# Closing a gap with two constants

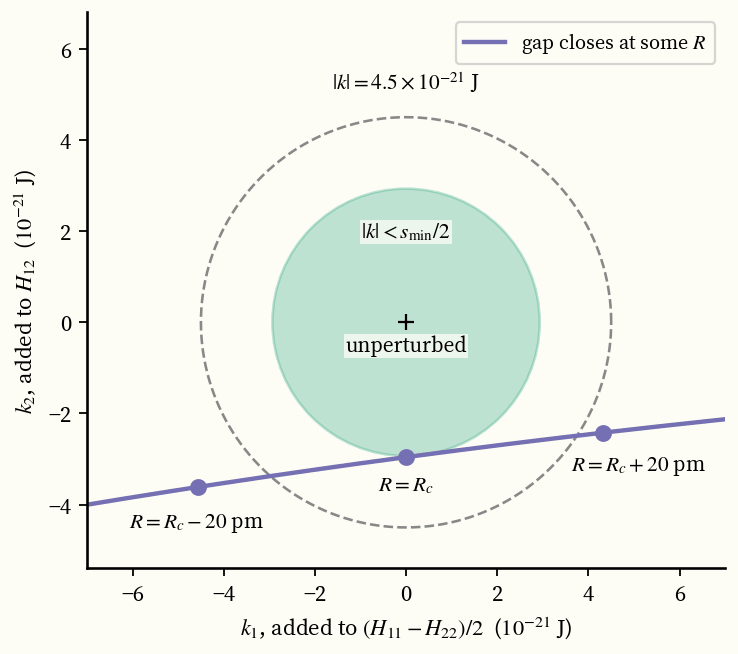

Two electronic states of the same symmetry, one ionic and one covalent, are modelled by a real $2\times2$ Hamiltonian that depends on the bond length $R$. The parameters are round numbers and describe no particular molecule. At $R_c$ the diagonal energies $H_{11}$ and $H_{22}$ are equal.

A perturbation adds two constants, the same at every $R$, so that the gap becomes

$$s(R)=2\sqrt{\left(\tfrac{H_{11}-H_{22}}{2}+k_1\right)^2+\left(H_{12}+k_2\right)^2}.$$

Each perturbation is one point $k=(k_1,k_2)$ in the figure. The smallest gap over all $R$ without perturbation is $s_{\min}$.

**1. The cross and the curve.** What does the distance from a point $k$ to a point of the curve mean? Find $s_{\min}$ in meV.

**2. The three dots.** Does the unperturbed gap have its minimum at $R_c$, at smaller $R$ or at larger $R$? Estimate any shift in pm.

**3. The dashed circle.** Perturbations of this strength may point in any direction. Which of them close the gap, and at what bond lengths?

**4. A path.** Keep $k_1=0$ and lower $k_2$ steadily from zero to the bottom of the dashed circle. Follow the smallest gap over $R$. Does the main event on this path survive if $k_1$ is held at $0.5\times10^{-21}$ J instead?

## Solution

**1.** The gap is zero only if both brackets vanish. For a given $R$ this happens at one point,

$$k^*(R)=\left(-\tfrac{H_{11}-H_{22}}{2},\,-H_{12}\right),$$

and the curve collects these points for all $R$ in the range drawn. The formula for the gap then reads $s(R)=2\,|k-k^*(R)|$: twice the distance from the perturbation to the curve's point for that $R$.

For the unperturbed system, measure from the cross. The shortest distance to the curve is the radius of the green disc, about $2.9\times10^{-21}$ J. Hence $s_{\min}\approx5.8\times10^{-21}$ J, or about 36 meV. No perturbation inside the disc can reach the curve, so the avoided crossing is safe against all of them.

**2.** The shortest line from the cross meets the curve at a right angle. The curve rises to the right, so this line lands slightly to the right of the middle dot, at larger $R$.

Between the outer dots the curve rises by about 1.2 over a horizontal distance of 8.9, a slope of 0.13. The middle dot lies about 3.0 below the cross, which puts the nearest point at $k_1\approx0.13\times3.0\approx0.4$. The outer dots are 40 pm apart in $R$, so one picometre corresponds to about 0.22 on the horizontal axis. The shift is $0.4/0.22\approx2$ pm.

The tilt carries the physics: the coupling $H_{12}$ weakens as the bond stretches. Just beyond $R_c$ this lowers the gap in first order, while the difference of the diagonal energies raises it only in second order.

**3.** Only two directions work, those where the dashed circle cuts the curve. Their bond lengths follow from the dots. The left intersection lies about two thirds of the way from the middle dot to the left one, giving $R\approx R_c-13$ pm. The right one lies nearly nine tenths of the way to the right dot, giving $R\approx R_c+17$ pm.

Every other point of the circle leaves a gap, including the whole arc below the curve. Exceeding $s_{\min}/2$ makes closure possible, but strength alone doesn't produce it: two numbers must fit. This is the noncrossing rule at work. A point on the curve is moved off it by almost any further perturbation, however small.

**4.** The path starts at the cross and runs straight down. The smallest gap shrinks, reaches zero at the middle dot, where $R=R_c$, and opens again. At the end the nearest part of the curve is about 1.5 away, so the gap is about $3\times10^{-21}$ J, roughly half its initial value. Near $R_c$ the total coupling now has the opposite sign.

With $k_1=0.5\times10^{-21}$ J the path is a parallel line, and it still has to cross the curve. The closure survives and moves to $R\approx R_c+2$ pm.

A single perturbation is a point, and a point generally misses a curve. A path from one side to the other can't miss it. Varying $k_2$ has supplied a second coordinate beside $R$, and in the plane of $R$ and $k_2$ the closure is a conical intersection: small constant shifts move it without removing it.